# Etch-to-deposition window for cyclic gap fill

A recess in silicon is filled by repeating two steps: epitaxial deposition of silicon, then an etch in HCl. Deposition alone closes the mouth first when less silicon arrives below. The etch can reverse this order if it removes enough silicon at the mouth and spares the bottom. The derivation below finds the range of etch-to-deposition ratios for which this happens, and then the number of cycles needed before the gap may close.

## Premises and notation

1. **Geometry.** The recess has vertical, parallel silicon walls a distance $W$ apart. Both walls receive the same treatment. Thickness is measured normal to a wall. "Bottom" means the part of the wall just above the floor. Growth upward from the floor is not counted.
2. **Amounts per cycle.** At the mouth, each cycle deposits a thickness $d>0$ and then etches a thickness $e>0$. At the bottom it deposits $s_d d$ and etches $s_e e$.
3. **Ratios.** The bottom-to-mouth ratios satisfy $0<s_d\le 1$ and $0\le s_e<1$. They keep their values throughout each step and from cycle to cycle.
4. **Closure.** Where the two growing films meet, no wall surface is exposed, and that place stays closed.

The etch-to-deposition ratio is defined at the mouth:

$$r=\frac{e}{d}.$$

## Step 1: net growth in one cycle

Subtracting the etched from the deposited thickness gives the net growth on one wall:

$$g_m=d-e \quad\text{(mouth)},\qquad g_b=s_d d-s_e e \quad\text{(bottom)}.$$

Two requirements define the window:

- The mouth must gain silicon in each cycle, so $g_m>0$. Since $d>0$, this means $r<1$.
- The bottom must gain at least as much as the mouth, so $g_b\ge g_m$.

Together they give $g_b\ge g_m>0$. The etch therefore never removes the whole layer deposited in the same cycle, at the mouth or at the bottom.

## Step 2: the lower edge of the window

Write out the second requirement:

$$s_d d-s_e e\ \ge\ d-e .$$

Collect the etch terms on the left and the deposition terms on the right:

$$e(1-s_e)\ \ge\ d(1-s_d).$$

The left side is the extra silicon that the etch removes at the mouth compared with the bottom. The right side is the extra silicon that deposition leaves at the mouth. The etch must at least cancel the excess left by deposition.

Because $d>0$ and $1-s_e>0$, division by $d(1-s_e)$ keeps the direction of the inequality. With $r<1$ added, the window is

$$\boxed{\,r_{\min}\le \frac{e}{d}<1,\qquad r_{\min}=\frac{1-s_d}{1-s_e}\,}$$

## Step 3: when the window exists

The window contains a value of $r$ if and only if $r_{\min}<1$. Its width is

$$1-r_{\min}=\frac{(1-s_e)-(1-s_d)}{1-s_e}=\frac{s_d-s_e}{1-s_e}.$$

The denominator is positive, so the width is positive if and only if

$$s_e<s_d .$$

The etch must be more strongly concentrated at the mouth than the deposition is. If the two ratios are equal, no choice of $e<d$ lets the bottom keep up unless $s_d=1$, which premise 3 excludes in this case because $s_e<1$.

How does the window change as the etch becomes less concentrated at the mouth? The plot shows the lower edge $r_{\min}$ against $s_e$ for two fixed values of $s_d$, together with the excluded upper edge $r=1$. For each $s_d$, the window lies between the curve and the horizontal line; it narrows as $s_e$ rises and vanishes at $s_e=s_d$.

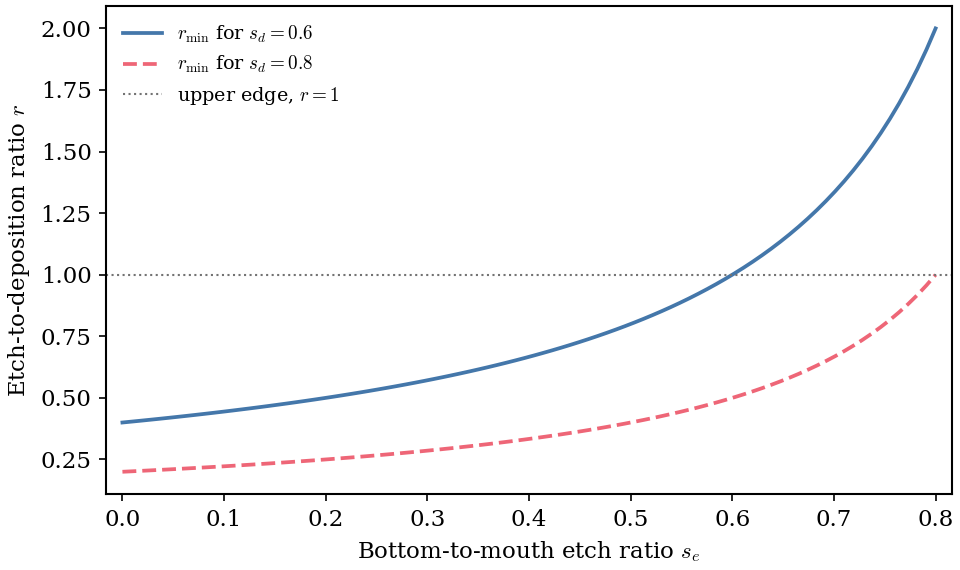

## Step 4: depths between mouth and bottom

The window compares two places. To extend it to the whole wall, add a premise about the depth profiles: both ratios fall from the mouth to the bottom with the same shape. Let $\varphi$ increase strictly with depth, from $0$ at the mouth to $1$ at the bottom, and set

$$s_d(\varphi)=1-(1-s_d)\varphi,\qquad s_e(\varphi)=1-(1-s_e)\varphi .$$

The net growth per cycle at any depth is then

$$g(\varphi)=d\,s_d(\varphi)-e\,s_e(\varphi)=(d-e)+\varphi\,\Delta,$$

$$\Delta=e(1-s_e)-d(1-s_d)=g_b-g_m .$$

Inside the window $\Delta\ge 0$, so every depth gains at least as much per cycle as the mouth. The same inequality that was found for the bottom serves the whole wall.

## Step 5: closure happens during a deposition step

The window concerns complete cycles. The walls approach each other during deposition and move apart during etching, so the gap can close only during deposition, before the etch of that cycle has acted. This adds a condition on the number of cycles.

Suppose that $n$ cycles are complete and that the next deposition step has so far added a thickness $x$ at the mouth, with $0\le x\le d$. At a depth that is still open, the gap width is the initial width minus the growth on both walls:

$$w(\varphi)=W-2n\left[(d-e)+\varphi\Delta\right]-2x\left[1-(1-s_d)\varphi\right].$$

Separating the terms that contain $\varphi$ gives

$$w(\varphi)=W-2n(d-e)-2x-2\varphi\left[n\Delta-x(1-s_d)\right].$$

The last bracket decides which end is narrower. The term $n\Delta$ is the lead that the bottom has built up on each wall over complete cycles. The term $x(1-s_d)$ is the part of this lead lost during the current deposition.

**Inside the window, $r>r_{\min}$.** Here $\Delta>0$. The bracket is positive throughout the deposition step if it is positive at $x=d$, which requires $n\Delta>d(1-s_d)$. Dividing by $d(1-s_e)$ turns this into

$$n\,(r-r_{\min})>r_{\min}\quad\Longrightarrow\quad n>\frac{r_{\min}}{r-r_{\min}} .$$

Once this holds, it also holds in every later cycle. The gap is then narrower at greater depth throughout deposition. If no part of the gap has closed earlier, closure starts at the bottom and moves upward.

**At the lower edge, $r=r_{\min}$.** Here $\Delta=0$, and complete cycles leave the gap parallel-sided. When the mouth closes at some $x>0$ in a deposition step, the width left at the bottom is

$$w(1)=2x(1-s_d).$$

For $s_d<1$ this is a buried slit. Equal growth per cycle is therefore not enough for closure from below; the ratio must lie above $r_{\min}$, and the lead must have time to build up.

## Numerical illustration: silicon recess with HCl etch steps

Take a model recess of width $W=$ 60 nm. Each cycle deposits $d=$ 5 nm of silicon at the mouth and then etches in HCl for 30 s. The model uses an assumed etch rate at the mouth of 0.1 nm/s and assumed ratios $s_d=$ 0.8 and $s_e=$ 0.5. The depth profiles follow Step 4.

**Window.** The lower edge is

$$r_{\min}=\frac{1-s_d}{1-s_e}=0.400.$$

At the assumed etch rate, the window runs from an etch time of 20 s, included, to 50 s, excluded.

**Chosen recipe.** The etch removes $e=$ 3 nm at the mouth, so $r=$ 0.600, which lies inside the window. The net growth per wall and cycle is

| Place | Deposited (nm) | Etched (nm) | Net (nm) |
|---|---:|---:|---:|
| Mouth | 5 | 3 | 2 |
| Bottom | 4 | 1.50 | 2.50 |

**Closing cycle.** The bottom closes during the first deposition step that can bridge its remaining width. The number of complete cycles before that step is the smallest integer $n$ with

$$W-2n g_b\le 2s_d d,$$

which gives $n=$ 11. Closure at the bottom therefore occurs in cycle 12. It happens when the deposition step has added

$$x_c=\frac{W-2n g_b}{2s_d}$$

at the mouth, which is 3.12 nm.

**Order of closure.** The condition of Step 5 requires $n>$ 2, and the 11 complete cycles satisfy it. The mouth is still open at the end of the deposition step in cycle 12, and it was wider at the same stage of every earlier cycle. No part of the gap has thus closed before the bottom does. At the moment of bottom closure, the mouth width is

$$W-2n g_m-2x_c,$$

or 9.75 nm. In this model the recess closes from the bottom upward, with the mouth open to the gas until the depths below it have closed.